# Logarithmic edge correction of two wide parallel strips

## Statement

Two thin conducting strips of width $w$ face each other at separation $d$ in a uniform dielectric of permittivity $\varepsilon$. They carry opposite charges $\pm Q$ over a length $L$, and their potentials are $\pm V/2$. With $C=Q/V$ and $W=w/d\to\infty$,

$$\boxed{\frac{C}{L}=\varepsilon\left[\frac{w}{d}+\frac1\pi\left(1+\ln\frac{2\pi w}{d}\right)\right]+o(\varepsilon)}$$

where $o(\varepsilon)/\varepsilon\to0$. The first derivation also gives the next term in the bracket,

$$\frac{1+2\ln(2\pi W)}{2\pi^2W}+O\!\left(\frac{\ln^2W}{W^2}\right).$$

**Premises and conventions.** The strips have zero thickness and equal widths, lie in parallel planes, are aligned, and are long enough for the field to be treated as two-dimensional. Each strip is an equipotential. The charge of a strip is the sum over both of its faces. In both derivations lengths are measured in units of $d$, so the strips have width $W$ and separation 1, and

$$M=\frac{C}{\varepsilon L}$$

is the dimensionless capacitance to be found.

**Equivalent width.** The boxed result equals the capacitance $\varepsilon(w+\Delta)/d$ of a uniform field over an enlarged width, with

$$\Delta=\frac d\pi\left(1+\ln\frac{2\pi w}{d}\right).$$

By symmetry each of the two edges contributes $\Delta/2$.

## Aluminium test strips across an air gap

Take aluminium strips 20 µm wide across an air gap of 2 µm. In this model the metal enters as an equipotential of zero thickness, and the relative permittivity of the gap and its surroundings is assumed to be 1. Then $W=$ 10 and $\Delta=$ 3.27 µm.

| Expression for $M$ | $M$ | $C/L$ in pF/m |
|---|---|---|
| $W$ | 10.000 | 88.542 |
| boxed result | 11.636 | 103.03 |
| boxed result and next term | 11.683 | 103.45 |
| root of $f(M)=W$, first derivation | 11.681 | 103.43 |
| collocation, second derivation | 11.681 | 103.43 |

The boxed result lies below the root by 0.39 percent of the root. The function $f$ and the collocation are defined in the derivations.

The boxed result approaches the root of $f(M)=W$ from below as the strips widen. The curves give the edge contribution $M-W$ against $W$, and the vertical line marks the aluminium strips at $W=$ 10. Adding the next term brings the expansion closer to the root throughout the plotted range.

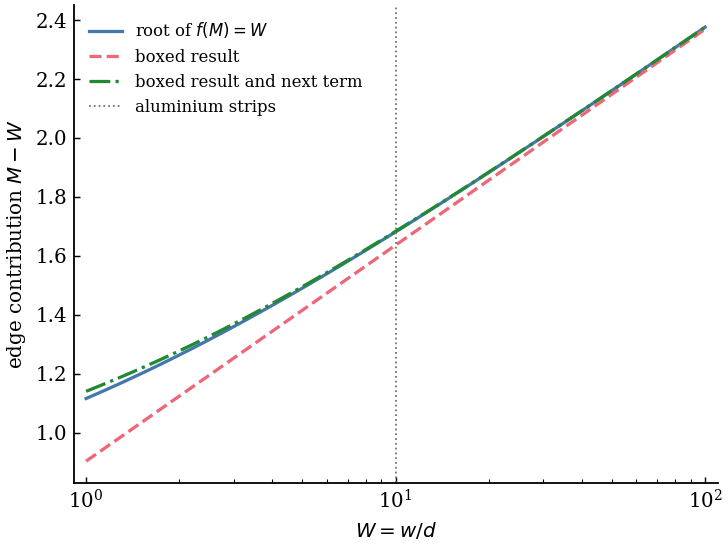

## First derivation: a conformal map onto a cylinder

**The map.** Let $z=x+iy$, with the strips at $y=\pm\frac12$, $|x|\le W/2$. Let $v$ be the potential divided by $V$, so that $v=\pm\frac12$ on the strips, and let $t=u+iv$ be analytic in $z$. The flux leaving the upper strip equals $Q/(\varepsilon L)$, so in units of $V$ the function $u$ changes by $M$ around that strip. The mapping theorem for doubly connected domains makes $t$ a one-to-one map of the exterior of the strips, including $z=\infty$, onto a cylinder of height 1 and circumference $M$.

Reflection in $y=0$ reverses $v$. Hence $v=0$ on the real $z$ axis and at infinity. Choose $u=0$ at infinity. The inverse map $z(t)$ then has one simple pole, $z\simeq\rho/t$, and $\rho$ is real because $z$ is real on $v=0$.

**Finding $z(t)$.** Consider the sum, taken symmetrically in $n$,

$$S(t)=\lim_{N\to\infty}\sum_{n=-N}^{N}\coth\pi(t-nM).$$

Each term has a pole of residue $1/\pi$. On the rims of the cylinder

$$\coth\pi\left(u\pm\tfrac i2\right)=\tanh\pi u,$$

so $S$ is real there. The function

$$y-v-\pi\rho\,\operatorname{Im}S$$

is therefore harmonic and bounded on the cylinder and vanishes on both rims. By the maximum principle it is zero. Its harmonic conjugate is constant, and the symmetry $x\to-x$, $u\to-u$ sets that constant to zero. Thus $z=t+\pi\rho S(t)$.

A circuit of the cylinder must return $z$ to its value. The sum telescopes:

$$S(t+M)-S(t)=1-(-1)=2 .$$

Hence $M+2\pi\rho=0$, and

$$z(t)=t-\frac M2\,S(t).$$

**The width.** On the upper strip $t=u+i/2$ and $x=u-\frac M2T(u)$, with

$$T(u)=\tanh\pi u+\sum_{n\ge1}\left[\tanh\pi(nM+u)-\tanh\pi(nM-u)\right].$$

As $u$ runs from 0 to $M/2$, the point moves from the centre of the outer face to an edge and back to the centre of the inner face. So $x$ keeps one sign, and $W$ is the maximum of $|h|$ on this interval, where $h(u)=MT(u)-2u$.

$T$ is increasing, with $T(0)=0$ and $T(M/2)=1$. Hence $|h|\le M$ and $W\le M$, so $M\to\infty$ when $W\to\infty$. Also $T(u)\ge\tanh\pi u$ on the interval, which makes $h(M/4)$ positive for large $M$. Therefore $W=\max h$.

For $0\le u\le M/2$ each bracket in $T$ is non-negative and at most

$$1-\tanh\pi(nM-u)\le2e^{-2\pi(nM-u)}\le2e^{-\pi(2n-1)M}.$$

Summation gives

$$0\le W-f(M)\le\frac{2Me^{-\pi M}}{1-e^{-2\pi M}},\qquad f(M)=\max_{0\le u\le M/2}\left(M\tanh\pi u-2u\right).$$

For large $M$ the maximum is at $\cosh^2\pi u=\pi M/2$, where $\tanh\pi u=\sqrt{1-2/(\pi M)}$. Thus

$$f(M)=\sqrt{M^2-\frac{2M}\pi}-\frac2\pi\operatorname{arcosh}\sqrt{\frac{\pi M}2}.$$

**Expansion.** The two parts are

$$\sqrt{M^2-\frac{2M}\pi}=M-\frac1\pi-\frac1{2\pi^2M}+O(M^{-2}),$$

$$\frac2\pi\operatorname{arcosh}\sqrt{\frac{\pi M}2}=\frac1\pi\ln(2\pi M)-\frac1{\pi^2M}+O(M^{-2}).$$

Their difference is

$$W=M-\frac1\pi\left[1+\ln(2\pi M)\right]+\frac1{2\pi^2M}+O(M^{-2}).$$

This relation gives $M/W\to1$. Put $\ell=\ln(2\pi W)$. Then $M=W+(1+\ell)/\pi+o(1)$, which is the boxed result.

For the next term, insert this value into the logarithm:

$$\ln(2\pi M)=\ell+\frac{1+\ell}{\pi W}+O\!\left(\frac{\ell^2}{W^2}\right).$$

The terms of order $1/W$ in $M$ are then

$$\frac{1+\ell}{\pi^2W}-\frac1{2\pi^2W}=\frac{1+2\ell}{2\pi^2W}.\qquad\blacksquare$$

## Second derivation: an integral equation for the charge

**The equation.** Place the strips at $0\le x\le W$. Let $\sigma$ be the charge density of the upper strip, summed over its faces. The lower strip carries $-\sigma$. A line charge $\lambda$ per unit length has the potential $-\lambda\ln r/(2\pi\varepsilon)$ up to a constant, which cancels for the neutral pair. With $\sigma=\varepsilon Vg/d$, the condition that the upper strip has potential $V/2$ becomes

$$\int_0^WG(x-x')\,g(x')\,dx'=1,\qquad G(x)=\frac1{2\pi}\ln\left(1+\frac1{x^2}\right),$$

and $M=\int_0^Wg\,dx$. The maximum principle gives $g\ge0$.

The kernel is a sum of Lorentzians,

$$G(x)=\int_0^1\frac1\pi\,\frac{a}{x^2+a^2}\,da .$$

A Lorentzian of half-width $a$ and unit area has the Fourier transform $e^{-a|k|}$. Hence

$$\hat G(k)=\int_0^1e^{-a|k|}da=\frac{1-e^{-|k|}}{|k|},\qquad \int_{-\infty}^\infty G\,dx=1.$$

**One edge.** First seek a density $g_h$ on the half-line $x>0$ whose convolution with $G$ equals 1 for every $x>0$. Use the Laplace variable $s$, with $s=-ik$ on the imaginary axis, and put $p=s/2\pi$. The kernel factorises there as

$$\hat G=K(p)K(-p),\qquad K(p)=\frac{p^{\,p}e^{-p}}{\Gamma(1+p)} .$$

To verify this, use $\Gamma(1+p)\Gamma(1-p)=\pi p/\sin\pi p$, which equals $(k/2)/\sinh(k/2)$. On principal branches the remaining factor $p^{\,p}(-p)^{-p}$ equals $e^{-|k|/2}$. The product is $2e^{-|k|/2}\sinh(|k|/2)/|k|$, which is $\hat G$.

The factor $K(p)$ is analytic and free of zeros for $\operatorname{Re}s>0$, and $K(0)=1$. Choose

$$\tilde g_h(s)=\int_0^\infty g_h(x)e^{-sx}dx=\frac1{sK(p)}=\frac{\Gamma(1+p)\,e^{p}\,p^{-p}}{s}.$$

The convolution then has the transform

$$\hat G\,\tilde g_h=\frac{K(-p)}s=\frac1s+\frac{K(-p)-1}s,$$

where $1/s$ is the boundary value from $\operatorname{Re}s>0$. The last term is analytic for $\operatorname{Re}s<0$, has a logarithmic singularity at $s=0$, and decays as $1/|s|$. It is square integrable on the imaginary axis, so by the Paley–Wiener theorem it is the transform of a function supported on $x<0$. The term $1/s$ is the transform of the unit step. Hence $g_h$ has the required property.

**Charge near one edge.** Since $\Gamma(1+p)=1-\gamma p+O(p^2)$, with $\gamma$ Euler's constant,

$$\tilde g_h(s)=\frac1s+\frac1{2\pi}\left(1-\gamma-\ln\frac s{2\pi}\right)+O(s\ln^2s).$$

Stirling's formula gives $\tilde g_h\simeq s^{-1/2}$ at large $|s|$ away from the negative real axis. The inversion contour can therefore be bent into the left half-plane, where Watson's lemma turns the expansion at small $s$ into

$$g_h(x)=1+\frac1{2\pi x}+O\!\left(\frac{\ln x}{x^2}\right),\qquad x\to\infty .$$

The integrated excess thus has the form

$$\int_0^X(g_h-1)\,dx=\frac{\ln X}{2\pi}+b+o(1).$$

To find $b$, multiply the excess by $se^{-sX}$ and integrate over $X$. Integration by parts gives $\tilde g_h-1/s$ on the left. On the right, $s\int_0^\infty e^{-sX}\ln X\,dX=-\gamma-\ln s$. Therefore, as $s\to0$,

$$\frac{-\gamma-\ln s}{2\pi}+b=\frac{1-\gamma-\ln s+\ln2\pi}{2\pi},\qquad b=\frac{1+\ln2\pi}{2\pi}.$$

Consequently

$$\int_0^Xg_h\,dx=X+\frac1{2\pi}\left[1+\ln(2\pi X)\right]+o(1).$$

**Two edges.** Define on the strip

$$g_t(x)=g_h(x)+g_h(W-x)-1 .$$

Its integral is twice the preceding one at $X=W$, less $W$:

$$\int_0^Wg_t\,dx=W+\frac1\pi\left[1+\ln(2\pi W)\right]+o(1).$$

It remains to show that $\int g_t\,dx$ and $M$ differ by a vanishing amount.

Extend $g_t$ to the whole line, with each half-line density zero outside its own half-line. The convolution of the extended density with $G$ on the strip is $1+1-1=1$. Outside the strip the extended density is a tail $g_h-1$ of magnitude at most $c/W$, with $c$ a constant. Removing the tails leaves

$$\int_0^WG(x-x')g_t(x')\,dx'=1-r(x),\qquad |r(x)|\le\frac cW\left[\tau(x)+\tau(W-x)\right],$$

where $\tau(y)=\int_y^\infty G\,dx$. Since $\ln(1+1/x^2)\le1/x^2$, $\tau(y)$ is bounded by both $\frac12$ and $1/(2\pi y)$.

Multiply by $g$ and integrate. Because $G$ is even, the order of integration can be exchanged, and the equation for $g$ gives

$$\int_0^Wg_t\,dx=M-\int_0^Wg\,r\,dx .$$

On any interval of length $U$ within the strip, $G(x-x')\ge G(U)$, so the equation for $g$ bounds the charge there by $1/G(U)$. Covering the strip with intervals of length 1 gives $M\le(W+1)/G(1)$. By the symmetry of $g$ about the centre, for any fixed $U$,

$$\left|\int_0^Wg\,r\,dx\right|\le\frac{2c}W\left[\frac1{2G(U)}+\frac M{2\pi U}\right].$$

As $W\to\infty$ the upper limit of the right side is at most $c/[\pi U\,G(1)]$. Since $U$ can be chosen as large as desired, the left side tends to zero. Hence

$$M=W+\frac1\pi\left[1+\ln(2\pi W)\right]+o(1).\qquad\blacksquare$$

**Collocation used in the table.** Put $x=\frac W2(1+\cos\theta)$ and take nodes $\theta_i=(i+\frac12)\pi/N$ for $i=0,\dots,N-1$, with $N=$ 60. The cosine expansion of $\ln|\cos\theta-\cos\theta'|$, truncated below order $N$, gives the matrix

$$A_{ij}=\frac1\pi\left[\ln\frac4W+\sum_{m=1}^{N-1}\frac2m\cos m\theta_i\cos m\theta_j\right]+\frac{\ln\left[1+(x_i-x_j)^2\right]}{2\pi}.$$

If $q_j$ is the charge assigned to node $j$, the conditions are $\sum_jA_{ij}q_j=1$, and $M$ is approximated by $\sum_jq_j$.

## What each route assumes

Both routes use the premises listed under the statement. They differ in what they add.

| | Conformal map | Integral equation |
|---|---|---|
| Unknown | position $z$ as a function of complex potential | charge density $g$ on one strip |
| Use of symmetry | sets infinity at $v=0$ and makes $\rho$ real | reduces two densities to one |
| Theorems used | mapping of doubly connected domains, maximum principle | Paley–Wiener theorem, Watson's lemma, maximum principle |
| Where $W\to\infty$ enters | after a relation for finite $W$ has been found | when two half-line solutions are joined |
| Remainder obtained | next term, with an exponential bound on $W-f(M)$ | proof that it vanishes |

The map needs Laplace's equation in two dimensions and strips on which $y$ is constant. The integral equation needs the potential of a line charge in the uniform dielectric and an even kernel that depends on $x-x'$. Neither derivation uses a result of the other.